# Where does the swelling factor go in the growth law of a silylated resist layer?

## Question

I am modelling top-surface imaging, in which a silicon-bearing reagent enters a resist film from the gas phase and converts a thin layer at its top. My model has a sharp reaction front, a reagent concentration $C^*$ just inside the surface, $N$ reactive sites per unit volume, a diffusivity $D$ and a front reaction velocity $k$. The resist swells on conversion, so a consumed depth $x$ becomes a silylated layer of thickness $sx$.

1. How does the growth law follow from these ingredients, and does its diffusion term carry $s$ or $s^2$?
2. The front moves, and the swelling displaces the polymer. Why may I use a steady diffusion profile, and how large is the resulting error?
3. When is a thin imaging layer reaction-limited, and what sets its thickness then?

## Answer

Under the premises below, the consumed depth obeys

$$
N\left[\frac{s x^2}{2D}+\frac{x}{k}\right]=C^*t, \tag{1}
$$

and the silylated layer has thickness $L=sx$. The diffusion term carries one power of $s$ when $N$ is counted per unswollen volume and $C^*$ per swollen volume. The steady profile underestimates the time needed to reach a given thickness by a relative amount below $sC^*/N$, and the layer is reaction-limited when $L\ll D/k$.

### 1. Premises and conventions

**P1. Geometry.** The film is planar, has initial thickness $h_0$ and rests on a rigid substrate at constant, uniform temperature. All fields depend on depth and time alone. There is no silylated material at $t=0$, and we consider times for which $x<h_0$.

**P2. Sites.** The unreacted resist holds $N$ sites per unit *unswollen* volume. Each site binds one reagent molecule irreversibly. By-products affect neither the transport nor the reaction.

**P3. Sharp front.** A plane separates fully converted material from unreacted resist. The reaction takes place at this plane, and no free reagent passes beyond it.

**P4. Swelling.** On conversion, a slab of thickness $dx$ becomes a slab of thickness $s\,dx$ with the same area. The factor $s\ge 1$ is constant, and the slab does not deform afterwards. The dissolved reagent is dilute and adds no volume.

**P5. Transport.** The concentration $C$ counts free reagent molecules per unit *swollen* volume. Their flux relative to the silylated polymer follows Fick's law with a constant diffusivity $D$, distances being measured in the swollen material.

**P6. Surface.** The gas holds the concentration just inside the outer surface at the constant value $C^*$ from $t=0$ on.

**P7. Front kinetics.** The number of molecules reacting per unit area and time is $kC_f$, where $C_f$ is the concentration on the silylated side of the front. The constant $k$ has the dimension of a velocity.

**P8. Quasi-steady transport.** The ratio

$$
\varepsilon=\frac{sC^*}{N}
$$

is small, and terms proportional to it are dropped from the scaled equations of section 4. By P2 and P4 the converted layer holds $N/s$ bound molecules per unit swollen volume, so $\varepsilon$ is the ratio of free to bound reagent at the surface.

### 2. A frame in which the silylated polymer is at rest

Measure heights from the substrate. When a depth $x$ of the original film has been consumed, the front lies at height $h_0-x$. By P4 the converted material above it has thickness

$$
L=sx ,
$$

so the outer surface lies at height $h_0+(s-1)x$. The surface has therefore risen by $(s-1)x$.

Now follow the sheet of polymer that was converted when the consumed depth was $x'<x$. The material converted since then lies between this sheet and the front and has thickness $s(x-x')$. The sheet is thus at height $h_0-x+s(x-x')$, and its depth below the outer surface is

$$
\big[h_0+(s-1)x\big]-\big[h_0-x+s(x-x')\big]=sx' .
$$

This depth does not change with time. The whole silylated layer moves as a rigid block together with the outer surface.

We therefore use the coordinate $z$, measured downward from the outer surface. The silylated layer occupies $0\le z\le L(t)$, its polymer is at rest in this coordinate, and the reagent flux contains no convective term. The front advances with velocity $dL/dt=s\,dx/dt$.

### 3. The moving-boundary problem

Count the flux $J$ as positive toward the front. By P5, $J=-D\,\partial C/\partial z$. By P3 no reagent is consumed inside the layer, so conservation of molecules reads $\partial C/\partial t=-\partial J/\partial z$. Together with P6 this gives

$$
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2},\qquad C(0,t)=C^* . \tag{2}
$$

The condition at the front follows from a balance on the free reagent per unit area, $Q=\int_0^L C\,dz$. Molecules enter through the surface and are lost by reaction at the front, so

$$
\frac{dQ}{dt}=J(0,t)-kC_f .
$$

Differentiating the integral with Leibniz's rule and using the conservation law gives a second expression for the same rate:

$$
\frac{dQ}{dt}=C_f\frac{dL}{dt}+J(0,t)-J(L,t).
$$

Equating the two yields

$$
-D\left.\frac{\partial C}{\partial z}\right|_{z=L}=kC_f+C_f\frac{dL}{dt}. \tag{3}
$$

The arriving flux thus supplies the reaction and also fills the newly formed slice of layer with free reagent at concentration $C_f$.

Finally, advancing the front by $dx$ converts $N\,dx$ sites per unit area. By P2 this takes the same number of molecules, and by P7 the number that react in a time $dt$ is $kC_f\,dt$. Hence

$$
N\frac{dx}{dt}=kC_f,\qquad x(0)=0. \tag{4}
$$

No factor $s$ appears in (4), because $N$ and $x$ both refer to the unswollen film. Equations (2)–(4) follow from P1–P7 and make up the full problem.

### 4. Scaling and the quasi-steady limit

Define a length and a time,

$$
\ell=\frac{D}{k},\qquad t_c=\frac{ND}{s k^2C^*}, \tag{5}
$$

and the dimensionless variables

$$
\zeta=\frac{z}{\ell},\qquad \tau=\frac{t}{t_c},\qquad u=\frac{C}{C^*},\qquad \lambda=\frac{L}{\ell}=\frac{skx}{D}.
$$

Write $u_f=C_f/C^*$, and let a dot denote $d/d\tau$. Substitution in (2), (3) and (4) produces, in that order, the three coefficients

$$
\frac{\ell^2}{Dt_c}=\varepsilon,\qquad \frac{\ell}{kt_c}=\varepsilon,\qquad \frac{skC^*t_c}{N\ell}=1 .
$$

The full problem becomes

$$
\varepsilon\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\zeta^2},\qquad u(0,\tau)=1, \tag{6}
$$

$$
-\left.\frac{\partial u}{\partial\zeta}\right|_{\zeta=\lambda}=u_f+\varepsilon u_f\dot\lambda,\qquad \dot\lambda=u_f . \tag{7}
$$

The single parameter $\varepsilon$ multiplies both the time derivative in the diffusion equation and the filling term at the front. Premise P8 removes these two terms together. The front still moves, since $\dot\lambda=u_f$ contains no $\varepsilon$.

### 5. The growth law

With P8, equation (6) says that the second derivative of the concentration vanishes. The profile is then the straight line joining the two boundary values,

$$
C(z,t)=C^*-\big(C^*-C_f\big)\frac{z}{L}.
$$

The flux is the same at every depth, and (3) without its filling term equates it to the reaction rate:

$$
J=\frac{D\,(C^*-C_f)}{L}=kC_f .
$$

Solving for $C_f$ and inserting $L=sx$ gives

$$
C_f=\frac{C^*}{1+\lambda},\qquad J=\frac{C^*}{\dfrac1k+\dfrac{sx}{D}}. \tag{8}
$$

The denominator of $J$ is the sum of a reaction resistance $1/k$ and a diffusion resistance $sx/D$. The ratio of the second to the first is $\lambda$, the Damköhler number of the layer. The swelling enters through the diffusion resistance, because the reagent has to cross the swollen thickness $sx$.

Insert $kC_f=J$ from (8) into (4) and separate the variables:

$$
N\left(\frac{sx}{D}+\frac1k\right)dx=C^*\,dt .
$$

All coefficients are constant, and $x=0$ at $t=0$. Integration from the start of the process gives

$$
N\int_0^x\left(\frac{sx'}{D}+\frac1k\right)dx'=N\left[\frac{sx^2}{2D}+\frac{x}{k}\right]=C^*t ,
$$

which is (1).

In scaled form this law is $\lambda+\lambda^2/2=\tau$, or $(1+\lambda)^2=1+2\tau$. The root that vanishes at $\tau=0$ is $\lambda=\sqrt{1+2\tau}-1$. Restoring the units,

$$
\boxed{\;L=sx=\frac{D}{k}\left[\sqrt{1+\frac{2sk^2C^*t}{ND}}-1\right]\;} \tag{9}
$$

Substituting $x=L/s$ directly in (1) gives the same result in linear-parabolic form:

$$
L^2+AL=Bt,\qquad A=\frac{2D}{k},\qquad B=\frac{2sDC^*}{N}. \tag{10}
$$

A curve of $L$ against $t$ therefore fixes the two combinations $A$ and $B$. Since $s$, $C^*$ and $N$ enter (10) through $sC^*/N$, such a curve cannot separate them.

**One power of $s$ or two.** Suppose that depth and concentration are both referred to the unswollen film, through $y=z/s$ and $\tilde C=sC$. The flux is then $-(D/s^2)\,\partial\tilde C/\partial y$, and the reaction rate is $(k/s)\tilde C_f$. The same steps give

$$
N\left[\frac{s^2x^2}{2D}+\frac{sx}{k}\right]=\tilde C^*t .
$$

Because $\tilde C^*=sC^*$, this is (1) multiplied by $s$. The factor $s^2$ belongs to this other convention for the concentration, and it comes with a factor $s$ in the reaction term.

### 6. The error of the quasi-steady step

Return to the full problem (6)–(7), with $\varepsilon>0$. Take a classical solution that is continuous up to the boundaries and has $u\ge0$, as a concentration must. Define its first moment,

$$
M(\tau)=\int_0^{\lambda}\zeta\,u\,d\zeta .
$$

Leibniz's rule and (6) give

$$
\varepsilon\dot M=\varepsilon\lambda u_f\dot\lambda+\int_0^\lambda\zeta\,\frac{\partial^2u}{\partial\zeta^2}\,d\zeta .
$$

Integrating by parts and using $u(0,\tau)=1$ turns this into

$$
\varepsilon\dot M=\varepsilon\lambda u_f\dot\lambda+\lambda\left.\frac{\partial u}{\partial\zeta}\right|_{\zeta=\lambda}-u_f+1 .
$$

By the first condition in (7), the gradient term equals $-\lambda u_f-\varepsilon\lambda u_f\dot\lambda$. The two terms in $\varepsilon$ on the right cancel. With $u_f=\dot\lambda$ we are left with

$$
\varepsilon\dot M=1-(1+\lambda)\dot\lambda .
$$

Both $M$ and $\lambda$ vanish at $\tau=0$, so integration gives

$$
\tau=\lambda+\frac{\lambda^2}{2}+\varepsilon M . \tag{11}
$$

The full problem thus differs from the quasi-steady law by the single term $\varepsilon M$.

To bound $M$, apply the maximum principle for the diffusion equation. The layer starts with zero thickness, so the largest value of $u$ up to any given time is taken at the surface or at the front. Suppose that it exceeded 1. It would then lie at the front, where (7) makes $\partial u/\partial\zeta$ negative. In that case $u$ would be larger still just inside the layer, which is a contradiction. Hence $0\le u\le1$, and so $0\le M\le\lambda^2/2$. Equation (11) now gives

$$
\lambda+\frac{\lambda^2}{2}\;\le\;\tau\;\le\;\lambda+(1+\varepsilon)\frac{\lambda^2}{2}. \tag{12}
$$

Let $t_{\rm qs}$ be the time that (1) assigns to a given thickness, and $t_{\rm full}$ the time that the full problem needs to reach it. Subtract the left member of (12) throughout and divide by it:

$$
0\le\frac{t_{\rm full}-t_{\rm qs}}{t_{\rm qs}}\le\frac{\varepsilon\lambda}{2+\lambda}<\varepsilon . \tag{13}
$$

The relative error is below $\varepsilon$ at every thickness. It is also below $\varepsilon\lambda/2$, which is the tighter bound for a thin layer.

Both outer members of (12) increase with $\lambda$, so the inequalities can be inverted at fixed time. The thickness in the full problem is at most the value (9). It is at least the value that (9) gives when $D$ is replaced by $D/(1+\varepsilon)$, since this replacement multiplies the quadratic term of (1) by $1+\varepsilon$.

### 7. Reaction-limited and diffusion-limited growth

**Thin layer, $\lambda\ll1$.** By (8), $C_f$ approaches $C^*$, so the front sees nearly the full surface concentration. Keeping the linear term of (1) gives

$$
x_{\rm lin}=\frac{kC^*t}{N},\qquad L_{\rm lin}=\frac{skC^*t}{N}. \tag{14}
$$

In this limit the consumed depth is independent of $D$ and $s$, and the silylated thickness is proportional to $s$. Factoring $x/k$ out of the bracket in (1) shows how far the linear law is from the linear-parabolic one:

$$
\frac{L_{\rm lin}}{L}=1+\frac{\lambda}{2}. \tag{15}
$$

The linear law therefore overestimates $L$ by less than a chosen fraction $\delta$ as long as $L<2\delta D/k$.

**Thick layer, $\lambda\gg1$.** By (8), $C_f/C^*$ approaches zero. Keeping the quadratic term of (1) gives

$$
x_{\rm par}=\sqrt{\frac{2DC^*t}{sN}},\qquad L_{\rm par}=\sqrt{\frac{2sDC^*t}{N}} .
$$

Here swelling slows the consumption of resist as $s^{-1/2}$ and increases the silylated thickness as $s^{1/2}$. By P1, reaching this regime requires $h_0\gg D/(sk)$. The two resistances in (8) are equal at $\lambda=1$, which corresponds to $L=\ell$ and $t=\tfrac32t_c$.

The plot below shows the growth law (9) with its limits $L_{\rm lin}$ and $L_{\rm par}$ in the scaled variables, in which one curve serves for all parameter values as long as $x<h_0$. On the logarithmic axes its slope falls gradually from 1 to $\tfrac12$ around the marked point of equal resistances. The curve lies below both limits at all times, because each limit leaves out one of the two resistances.

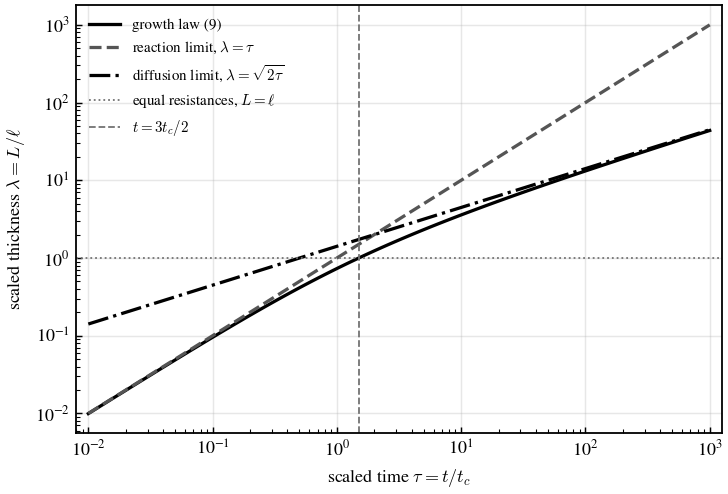

**Sensitivity to the parameters.** Write (10) as $L^2/(2D)+L/k=sC^*t/N$. Take the differential of both sides and divide by $L/k$:

$$
(1+\lambda)\,d\ln L=d\ln k+\frac{\lambda}{2}\,d\ln D+\left(1+\frac{\lambda}{2}\right)d\ln\frac{sC^*t}{N}.
$$

The logarithmic sensitivities are the coefficients of this relation:

$$
\frac{\partial\ln L}{\partial\ln k}=\frac{1}{1+\lambda},\qquad
\frac{\partial\ln L}{\partial\ln D}=\frac{\lambda}{2(1+\lambda)},\qquad
\frac{\partial\ln L}{\partial\ln t}=\frac{2+\lambda}{2(1+\lambda)}. \tag{16}
$$

As the layer thickens, the growth exponent falls from 1 to $\tfrac12$, and the sensitivity to $k$ falls from 1 to 0.

**Thickness contrast of an image.** Add the premise that exposure changes $k$ and leaves the other parameters unchanged. Consider two regions with velocities $k_1>k_2$, each treated as planar according to P1 and silylated for the same time. Applying (14) and (15) to each gives

$$
\frac{L_1}{L_2}=\frac{k_1}{k_2}\,\frac{2+\lambda_2}{2+\lambda_1}. \tag{17}
$$

By (16), $L$ increases with $k$, so $\lambda_1>\lambda_2$ and the thickness ratio lies between 1 and $k_1/k_2$. It approaches $k_1/k_2$ when both regions are reaction-limited. It approaches 1 when both are diffusion-limited, because $L_{\rm par}$ does not contain $k$.

### 8. Numerical illustration: a thin top-surface imaging layer

Take a model film of thickness 300 nm, silylated for 60 s. The following parameters are assumed, and all the results below are those of this model.

| Assumed parameter | Value |
|---|---|
| Site density $N$ | 4 × 10²¹ cm⁻³ |
| Surface concentration $C^*$ | 4 × 10¹⁹ cm⁻³ |
| Diffusivity $D$ | 2 × 10⁻¹⁰ cm²/s |
| Reaction velocity $k=k_1$, unexposed region | 40 nm/s |
| Reaction velocity $k_2$, exposed region | 4 nm/s |
| Expansion factor $s$ | 1.5 |

These values give $\varepsilon$ = 0.015. For the unexposed region, (5) gives $\ell$ = 500 nm and $t_c$ = 833 s, so the scaled time is $\tau$ = 0.0720. Equation (9) then yields $\lambda$ = 0.0696 and

- a silylated thickness $L$ = **34.8 nm**,
- a consumed depth $x$ = **23.2 nm**, which is less than $h_0$ as P1 requires,
- a surface rise $(s-1)x$ = 11.6 nm.

The diffusion resistance is less than a tenth of the reaction resistance, so the layer is reaction-limited. By (8), the concentration at the front is 93.5 % of $C^*$. Dividing (1) by $C^*$ splits the process time into 58.0 s from the reaction term and 2.0 s from the diffusion term.

The linear law (14) has the growth rate $skC^*/N$ = 0.600 nm/s and predicts 36 nm. This exceeds $L$ by 1.21 nm, or 3.48 %, in agreement with (15). The sensitivities (16) are 0.935 for $k$, 0.0325 for $D$ and 0.967 for the time.

By (13), dropping P8 would lengthen the time needed to reach this thickness by at most 0.030 s. At fixed time, (12) places the thickness of the full problem at most 0.017 nm below $L$. This bound is less than a tenth of the difference between the linear and the linear-parabolic results.

In the exposed region, (9) gives $\lambda_2$ = 7.20 × 10⁻⁴ and $L_2$ = 3.60 nm. The assumed ratio $k_1/k_2$ = 10 thus produces a thickness ratio $L_1/L_2$ = 9.67, which by (17) is 96.7 % of its reaction-limited value.